# Overlaps of displaced and distorted harmonic oscillators

## 1. Premises and conventions

When a diatomic molecule passes from one electronic state to another, its vibrational state is projected onto the vibrational levels of the final state. We compute these projections from four premises.

1. Each molecular state is a product of an electronic factor and a vibrational wave function of the bond length $R$ (Born–Oppenheimer approximation). Rotation is left out, and $R$ runs over the whole real line.
2. Both potential curves are parabolas, and the same reduced mass $M$ moves in both.
3. The molecule starts in the vibrational ground state of the initial curve.
4. The electronic transition amplitude is a constant $\mu$, independent of $R$ and the same for every line of the band (Condon approximation).

With primes marking the final state, the two Hamiltonians are

$$H=\frac{p^2}{2M}+\frac12M\omega^2(R-R_e)^2,\qquad H'=T+\frac{p^2}{2M}+\frac12M\omega'^2(R-R_e')^2 .$$

Here $p=-i\hbar\,\partial_R$, and $T$ is the height of the final minimum above the initial one. We write $|n\rangle$ for the eigenstate of $H$ with $n$ quanta and $|n'\rangle$ for the eigenstate of $H'$ with $n$ quanta, so $|0\rangle$ and $|0'\rangle$ belong to different oscillators. By premises 1, 3 and 4, the amplitude of the line that ends on level $n$ is $\mu c_n$, with the overlap

$$c_n=\langle n'|0\rangle .$$

The oscillator lengths and the displacement are defined by

$$l=\sqrt{\frac{\hbar}{M\omega}},\qquad l'=\sqrt{\frac{\hbar}{M\omega'}},\qquad d=R_e-R_e' .$$

With this sign convention, $d>0$ means that the final bond is shorter than the initial one. We measure the coordinate from the final minimum in units of $l'$, and introduce one pure number for the distortion and one for the displacement:

$$y=\frac{R-R_e'}{l'},\qquad \rho=\frac{\omega'}{\omega}=\frac{l^2}{l'^2},\qquad \Delta=\frac{d}{l'} .$$

> **Predict.** The initial ground state is proportional to $\exp[-(R-R_e)^2/2l^2]$. Where is its centre on the $y$ axis? For $\rho>1$, is it wider or narrower than the final ground state?

Since $R-R_e=(R-R_e')-d=l'(y-\Delta)$, the exponent is $-(y-\Delta)^2/2\rho$. The centre lies at $y=\Delta$, and the width is $\sqrt\rho$ times that of the final ground state, so the initial state is the wider one for $\rho>1$. Normalised with respect to $dy$, the wave functions of $|0\rangle$ and $|n'\rangle$ are

$$\phi(y)=\frac{e^{-(y-\Delta)^2/2\rho}}{(\pi\rho)^{1/4}},\qquad \chi_n(y)=\frac{H_n(y)\,e^{-y^2/2}}{\sqrt{2^n\,n!\,\sqrt\pi}} . \tag{1}$$

The Hermite polynomials $H_n$ are taken with positive leading coefficient, which fixes the phases. All these functions are real, so every $c_n=\int\chi_n\phi\,dy$ is real. The $\chi_n$ form a complete orthonormal set, and Parseval's theorem gives

$$\sum_{n=0}^\infty P_n=1,\qquad P_n=c_n^2 . \tag{2}$$

We define the strength of a line as its squared amplitude $|\mu|^2P_n$. By (2), the Franck–Condon factor $P_n$ is then the fraction of the band's strength that lies in line $n$.

## 2. One lowering operator in terms of the other pair

The ladder operators of the final oscillator are

$$b=\frac{y+\partial_y}{\sqrt2},\qquad b^\dagger=\frac{y-\partial_y}{\sqrt2} . \tag{3}$$

They are adjoint to each other because integration by parts reverses the sign of $\partial_y$, and the functions (1) leave no boundary terms. With the phases chosen in (1), they act as

$$b\,\chi_n=\sqrt n\,\chi_{n-1},\qquad b^\dagger\chi_n=\sqrt{n+1}\,\chi_{n+1} . \tag{4}$$

The lowering operator of the initial oscillator is built in the same way from $R_e$ and $l$. Using $l'/l=1/\sqrt\rho$ and $\partial_R=\partial_y/l'$, we find

$$a=\frac1{\sqrt2}\left(\frac{R-R_e}{l}+l\,\partial_R\right)=\frac1{\sqrt2}\left(\frac{y-\Delta}{\sqrt\rho}+\sqrt\rho\,\partial_y\right). \tag{5}$$

Differentiating (1) gives $\partial_y\phi=-(y-\Delta)\phi/\rho$. The two terms of $a\phi$ therefore cancel, and $a|0\rangle=0$.

> **Predict.** Both $y$ and $\partial_y$ are linear in $b$ and $b^\dagger$. Which kinds of term can appear when $a$ is rewritten with these operators? Which term should vanish for $\rho=1$, and which for $d=0$?

Adding and subtracting the two definitions (3) gives $\sqrt2\,y=b+b^\dagger$ and $\sqrt2\,\partial_y=b-b^\dagger$. Multiply (5) by $2\sqrt\rho$ and insert these:

$$2\sqrt\rho\,a=\sqrt2\,(y-\Delta)+\sqrt2\,\rho\,\partial_y=(b+b^\dagger)-\sqrt2\,\Delta+\rho\,(b-b^\dagger).$$

Collecting terms, we obtain

$$2\sqrt\rho\,a=(1+\rho)\,b+(1-\rho)\,b^\dagger-\sqrt2\,\Delta . \tag{6}$$

The displacement contributes the constant, which vanishes for $d=0$. The distortion contributes the raising operator, which drops out for $\rho=1$. If both conditions hold, (6) reduces to $a=b$.

## 3. The recurrence

> **Predict.** Apply (6) to $|0\rangle$ and take the scalar product with $|n'\rangle$. How many different overlaps appear? Does $b$ bring in $c_{n+1}$ or $c_{n-1}$?

The left side gives zero, because $a|0\rangle=0$. On the right side we move each operator onto $|n'\rangle$, where it acts as its adjoint. By (4),

$$\langle n'|b|0\rangle=\int(b^\dagger\chi_n)\,\phi\,dy=\sqrt{n+1}\,c_{n+1},$$

$$\langle n'|b^\dagger|0\rangle=\int(b\,\chi_n)\,\phi\,dy=\sqrt n\,c_{n-1}.$$

The lowering operator thus brings in the higher index. The constant in (6) multiplies $c_n$, so three neighbouring overlaps are linked:

$$0=(1+\rho)\sqrt{n+1}\,c_{n+1}+(1-\rho)\sqrt n\,c_{n-1}-\sqrt2\,\Delta\,c_n .$$

Solving for the highest index and restoring $\Delta=d/l'$ gives the recurrence

$$\boxed{(1+\rho)\sqrt{n+1}\;c_{n+1}=\sqrt2\,\frac{d}{l'}\,c_n-(1-\rho)\sqrt n\;c_{n-1}} \tag{7}$$

It holds for $n=0,1,2,\dots$, for every $\rho>0$ and every real $d$, under premises 1 to 3. Dividing by $1+\rho$ puts it in the shorter form

$$\sqrt{n+1}\,c_{n+1}=A\,c_n+B\sqrt n\,c_{n-1},\qquad A=\frac{\sqrt2\,\Delta}{1+\rho},\quad B=\frac{\rho-1}{\rho+1}, \tag{8}$$

where $|B|<1$ because $\rho$ is positive.

> **Predict.** Equation (8) has three terms. How many starting values must be supplied to run it upward?

One is enough. At $n=0$ the last term is absent, since $b\chi_0=0$, and so $c_1$ follows from $c_0$. The steps $n=0,1,2$ give in turn

$$c_1=A\,c_0,\qquad c_2=\frac{A^2+B}{\sqrt2}\,c_0,\qquad c_3=\frac{A^3+3AB}{\sqrt6}\,c_0 . \tag{9}$$

By induction, every overlap is $c_0$ times a polynomial in $A$ and $B$.

## 4. The starting value

The recurrence is homogeneous, so it leaves the common factor $c_0$ open. We obtain that factor from the overlap of the two Gaussians in (1):

$$c_0=\frac1{\sqrt\pi\,\rho^{1/4}}\int_{-\infty}^{\infty}\exp\left[-\frac{y^2}{2}-\frac{(y-\Delta)^2}{2\rho}\right]dy .$$

> **Predict.** Should $c_0$ change when the two oscillators exchange roles? Which combination of $l$ and $l'$ should therefore set the scale for $d$?

The overlap of two real functions does not depend on their order, so the result must be symmetric in $l$ and $l'$. To find the combination, complete the square:

$$\frac{y^2}{2}+\frac{(y-\Delta)^2}{2\rho}=\frac{1+\rho}{2\rho}\left(y-\frac{\Delta}{1+\rho}\right)^2+\frac{\Delta^2}{2(1+\rho)} .$$

The last term is what remains of $\Delta^2/2\rho$ after the constant $\Delta^2/[2\rho(1+\rho)]$ has been absorbed into the square. The Gaussian integral $\int e^{-\kappa t^2}dt=\sqrt{\pi/\kappa}$, with $\kappa=(1+\rho)/2\rho$, supplies a factor $\sqrt{2\pi\rho/(1+\rho)}$. Hence

$$c_0=\left(\frac{2\sqrt\rho}{1+\rho}\right)^{1/2}\exp\left[-\frac{\Delta^2}{2(1+\rho)}\right]. \tag{10}$$

To return to physical quantities, use

$$\frac{2\sqrt\rho}{1+\rho}=\frac{2\sqrt{\omega\omega'}}{\omega+\omega'},\qquad \frac{\Delta^2}{1+\rho}=\frac{d^2}{l^2+l'^2}=\frac{M\omega\omega'd^2}{\hbar(\omega+\omega')} .$$

The scale for $d$ is therefore $\sqrt{l^2+l'^2}$, and the fraction of the strength in the first line is

$$\boxed{c_0^2=\frac{2\sqrt{\omega\omega'}}{\omega+\omega'}\,\exp\left[-\frac{M\omega\omega'd^2}{\hbar(\omega+\omega')}\right]} \tag{11}$$

The prefactor is the geometric mean of the two frequencies divided by their arithmetic mean, so it is less than 1 unless $\omega=\omega'$. The exponential is less than 1 unless $d=0$. The line $n=0$ thus holds the whole strength if and only if $\omega=\omega'$ and $d=0$. The integrand of $c_0$ is positive, so the recurrence starts from the positive root of (11).

## 5. Solving the recurrence

> **Predict.** We want a power series in $z$ whose coefficients contain the $c_n$, such that (8) turns into a differential equation. Which weight on $c_n$ absorbs the factors $\sqrt{n+1}$ and $\sqrt n$?

The weight $1/\sqrt{n!}$ absorbs both. Define

$$G(z)=\sum_{n=0}^\infty\frac{c_n\,z^n}{\sqrt{n!}} .$$

Equation (2) implies $|c_n|\le1$, so the series converges for every $z$ and may be differentiated term by term. Shifting the summation index gives

$$\frac{dG}{dz}=\sum_{n=0}^\infty\sqrt{n+1}\,c_{n+1}\frac{z^n}{\sqrt{n!}},\qquad zG=\sum_{n=1}^\infty\sqrt n\,c_{n-1}\frac{z^n}{\sqrt{n!}} .$$

Multiplying (8) by $z^n/\sqrt{n!}$ and summing over $n$ therefore yields $dG/dz=(A+Bz)\,G$. With $G(0)=c_0$, the solution is

$$G(z)=c_0\,e^{Az}\,e^{Bz^2/2} .$$

Expand both exponentials. A term $z^n$ arises from the $k$th term of the second series and the $(n-2k)$th term of the first, so

$$c_n=c_0\sqrt{n!}\;\sum_{k=0}^{\lfloor n/2\rfloor}\frac{A^{\,n-2k}\,(B/2)^k}{(n-2k)!\;k!} . \tag{12}$$

> **Predict.** Can the line strengths tell a shortened bond from one lengthened by the same amount? Can a line be missing from the band when $d\ne0$?

Reversing $d$ reverses $A$ and leaves $B$ and $c_0$ unchanged. Each power of $A$ in (12) has the parity of $n$, so $c_n$ goes into $(-1)^nc_n$. The factors $P_n$ stay the same and do not reveal the sign of $d$.

For $\rho\ge1$ and $d\ne0$ we have $B\ge0$. The term $k=0$ of (12) is then nonzero and no other term has the opposite sign, so no line is missing. For $\rho<1$ we have $B<0$, and terms can cancel. By (9), the line $n=2$ vanishes when $A^2=-B$, that is, when $2\Delta^2=1-\rho^2$.

## 6. Displacement alone and distortion alone

> **Predict.** Set first $B=0$ and then $A=0$ in (8). In each case, which overlaps remain linked to each other?

**Equal frequencies.** For $\rho=1$ we have $B=0$ and $A=\Delta/\sqrt2$, and each overlap is linked to its immediate predecessor. The sum (12) reduces to its term $k=0$, which gives $c_n=c_0A^n/\sqrt{n!}$. Equation (10) gives $c_0^2=e^{-\Delta^2/2}$. The strengths form a Poisson distribution,

$$P_n=e^{-S}\,\frac{S^n}{n!},\qquad S=\frac{\Delta^2}{2}, \tag{13}$$

whose mean and variance both equal $S$.

**Equal bond lengths.** For $d=0$ we have $A=0$, and (8) links $c_{n+1}$ to $c_{n-1}$. Since $c_1=0$, all odd overlaps vanish, in agreement with the opposite parities of $\phi$ and of $\chi_n$ for odd $n$. For $n=2k$ the sum (12) reduces to its last term, so

$$P_{2k}=c_0^2\binom{2k}{k}\left(\frac{B^2}{4}\right)^k .$$

The binomial series $\sum_k\binom{2k}{k}t^k=(1-4t)^{-1/2}$ converges for $|t|<1/4$, and here $t=B^2/4$ lies in that range. The strengths therefore add up to $c_0^2/\sqrt{1-B^2}$. Because $1-B^2=4\rho/(1+\rho)^2$, equation (10) gives $c_0^2=\sqrt{1-B^2}$. The total is 1, as (2) requires.

## 7. The mean number of quanta

The mean vibrational quantum number in the final state is defined by $\langle n'\rangle=\sum_n nP_n$.

> **Predict.** This sum can be found without inserting (12). Which operator has the eigenvalue $n$ on $|n'\rangle$, and in which state should its expectation value be taken?

By (4), $b^\dagger b\,|n'\rangle=n\,|n'\rangle$. Inserting the complete set of final states into the expectation value in $|0\rangle$ gives

$$\langle0|b^\dagger b|0\rangle=\sum_n n\,c_n^2=\langle n'\rangle .$$

The mean is thus the squared norm of $b|0\rangle$. To evaluate it, we need $b$ in terms of $a$ and $a^\dagger$. Adding and subtracting (5) and its adjoint gives

$$y=\Delta+\sqrt{\frac\rho2}\,(a+a^\dagger),\qquad \partial_y=\frac{a-a^\dagger}{\sqrt{2\rho}} .$$

Substitution into (3) yields

$$b=s+u\,a+v\,a^\dagger,\qquad s=\frac{\Delta}{\sqrt2},\quad u=\frac{\rho+1}{2\sqrt\rho},\quad v=\frac{\rho-1}{2\sqrt\rho} . \tag{14}$$

We choose the phases of the states $|n\rangle$ so that $a$ and $a^\dagger$ act on them by the rules (4). Then

$$b|0\rangle=s\,|0\rangle+v\,|1\rangle . \tag{15}$$

> **Predict.** Will the mean contain a cross term between displacement and distortion?

It will not, because $|0\rangle$ and $|1\rangle$ are orthogonal. The squared norm of (15) is $s^2+v^2=\Delta^2/2+(\rho-1)^2/4\rho$, or

$$\boxed{\langle n'\rangle=\frac{d^2}{2l'^2}+\frac{(\omega-\omega')^2}{4\omega\omega'}} \tag{16}$$

The first term equals $\tfrac12M\omega'^2d^2/\hbar\omega'$. It is the potential energy of the final oscillator at the initial bond length, measured from its minimum and counted in final quanta. The second term is unchanged when $\omega$ and $\omega'$ are exchanged, so it has the same value for the frequency ratios $\rho$ and $1/\rho$.

## 8. Centre and width of the band

Line $n$ lies at the transition energy

$$E_n=T+\hbar\omega'\left(n+\tfrac12\right)-\tfrac12\hbar\omega=E_0+n\hbar\omega' .$$

We define the centre of the band as $\bar E=\sum_nP_nE_n=E_0+\hbar\omega'\langle n'\rangle$. The vertical energy is the gap between the two curves at $R=R_e$, namely $E_{\rm v}=T+\tfrac12M\omega'^2d^2$.

> **Predict.** Does the centre of the band coincide with the vertical energy?

In $\bar E-E_{\rm v}$, the height $T$ cancels, and the first term of (16) cancels $\tfrac12M\omega'^2d^2$. The change of zero-point energy and the second term of (16) remain:

$$\bar E-E_{\rm v}=\frac{\hbar(\omega'-\omega)}{2}+\frac{\hbar(\omega'-\omega)^2}{4\omega}=\frac{\hbar(\omega'^2-\omega^2)}{4\omega} . \tag{17}$$

The two energies coincide for equal frequencies, and the centre lies above the vertical energy when the final bond is stiffer.

The width follows from the second moment $\sum_nn^2P_n$, which by the same completeness argument is the squared norm of $b^\dagger b|0\rangle$. Apply $b^\dagger=s+u\,a^\dagger+v\,a$ to (15), using $a|1\rangle=|0\rangle$ and $a^\dagger|1\rangle=\sqrt2\,|2\rangle$:

$$b^\dagger b|0\rangle=(s^2+v^2)\,|0\rangle+s(u+v)\,|1\rangle+\sqrt2\,uv\,|2\rangle .$$

The square of the first coefficient is $\langle n'\rangle^2$, so the squares of the other two add up to the variance $\sigma^2$. With $u+v=\sqrt\rho$ and $uv=(\rho^2-1)/4\rho$,

$$\sigma^2=\frac{\rho\,\Delta^2}{2}+\frac{(\rho^2-1)^2}{8\rho^2} . \tag{18}$$

The root-mean-square width of the band in energy is $\hbar\omega'\sigma$.

> **Predict.** Hold $\Delta\neq0$ fixed and move $\rho$ slightly away from 1. Does the mean or the variance respond at lower order in $\rho-1$?

The mean (16) changes at second order, while the first term of (18) changes at first order. Subtracting the two expressions gives

$$\sigma^2-\langle n'\rangle=\frac{(\rho-1)\,\Delta^2}{2}+\frac{(\rho-1)^2(\rho^2+1)}{8\rho^2} . \tag{19}$$

For $\rho>1$ both terms are positive, so the band has a larger variance than the Poisson distribution of the same mean.

## 9. Illustration: a model of the band O₂ X → O₂⁺ X

The letter X labels the electronic ground state of each species. For this ionising transition, the final curve is that of the ion together with an electron at rest far away. We give each atom the mass 16 amu and, following premise 2, use $M$ = 8.0 amu for both curves.

The model has assumed vibrational wavenumbers $\omega/2\pi c$ = 1600 cm⁻¹ for the molecule and $\omega'/2\pi c$ = 1900 cm⁻¹ for the ion, where $c$ is the speed of light. Its assumed displacement is $d$ = 0.09 Å, which makes the ion's bond the shorter one. All results below belong to this model.

The oscillator lengths are $l$ = 0.0513 Å and $l'$ = 0.0471 Å, and the lines are spaced by $\hbar\omega'$ = 236 meV. The two pure numbers are $\rho$ = 1.1875 and $\Delta$ = 1.9110. Equations (8) and (10) then give $A$ = 1.2354, $B$ = 0.0857 and $c_0$ = 0.4332.

> **Predict.** Use (9) with these values of $A$ and $B$. Which of the first three lines is the strongest?

The ratio $P_1/P_0=A^2$ is 1.53, which exceeds 1. The ratio $P_2/P_1=\tfrac12(A+B/A)^2$ is 0.851, which is below 1. The line $n=1$ is therefore the strongest of the three. The first steps of the recurrence are:

- $c_1=A\,c_0$ = 0.5352
- $c_2=(A\,c_1+B\,c_0)/\sqrt2$ = 0.4938
- $c_3=(A\,c_2+\sqrt2\,B\,c_1)/\sqrt3$ = 0.3897

Continuing in the same way fills the table. Its last column is the Poisson distribution (13) with $S$ set equal to the mean (16).

| $n$ | $c_n$ | $P_n$ | Poisson, same mean |
|---|---|---|---|
| 0 | 0.4332 | 0.1877 | 0.1599 |
| 1 | 0.5352 | 0.2864 | 0.2931 |
| 2 | 0.4938 | 0.2438 | 0.2687 |
| 3 | 0.3897 | 0.1518 | 0.1642 |
| 4 | 0.2774 | 0.0769 | 0.0753 |
| 5 | 0.1831 | 0.0335 | 0.0276 |
| 6 | 0.1141 | 0.0130 | 0.0084 |
| 7 | 0.0678 | 0.0046 | 0.0022 |
| 8 | 0.0388 | 0.0015 | 0.0005 |

The nine factors $P_n$ add up to 0.9994. By (2), all higher lines together hold the remaining fraction 0.0006, so $n=1$ is the strongest line of the whole band.

Equation (16) gives $\langle n'\rangle$ = 1.8333, made up of 1.8259 from the displacement and 0.0074 from the distortion. Equation (18) gives $\sigma^2$ = 2.1831. Integrating the overlaps of the functions (1) numerically and summing directly over the first seventeen lines gives a mean of 1.8333 and a variance of 2.1831, in agreement with both formulas.

> **Predict.** The distortion term supplies 0.40 % of the mean. Will the variance differ from the Poisson value by a similarly small percentage?

The difference is larger, because (19) contains a term of first order in $\rho-1$: the variance exceeds the mean by 19 %. In the table, the lines $n=1$ to $3$ are weaker than their Poisson values, while the line $n=0$ and the lines $n=4$ to $8$ are stronger.

The plot below shows the factors $P_n$ for $\rho$ = 1.1875 and $\Delta$ = 1.9110 as points, together with the Poisson distribution of the same mean, $\langle n'\rangle$ = 1.8333. To guide the eye, the Poisson values are joined by a curve in which $n!$ is replaced by $\Gamma(n+1)$. The points lie below this curve near the mean and above it on both sides, so the band is the broader of the two distributions.

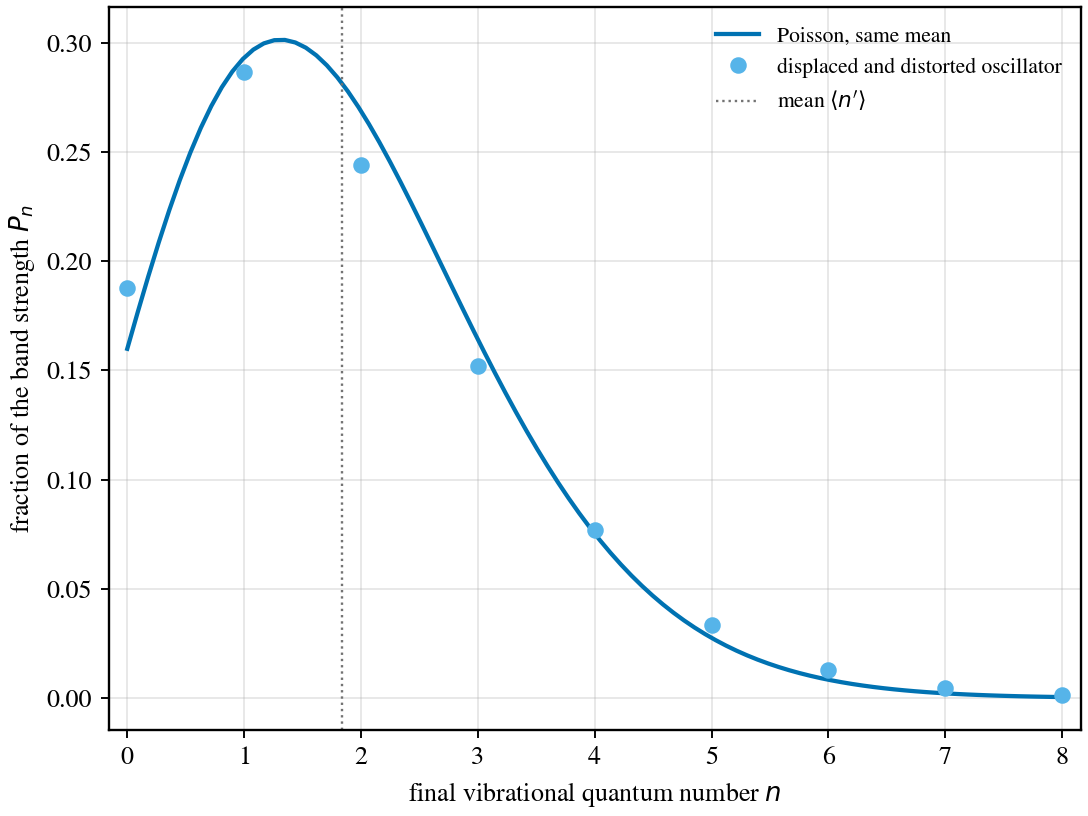

In energy, the centre of the model band lies 432 meV above the line $n=0$ and, by (17), 20.3 meV above the vertical energy. Its root-mean-square width is 348 meV.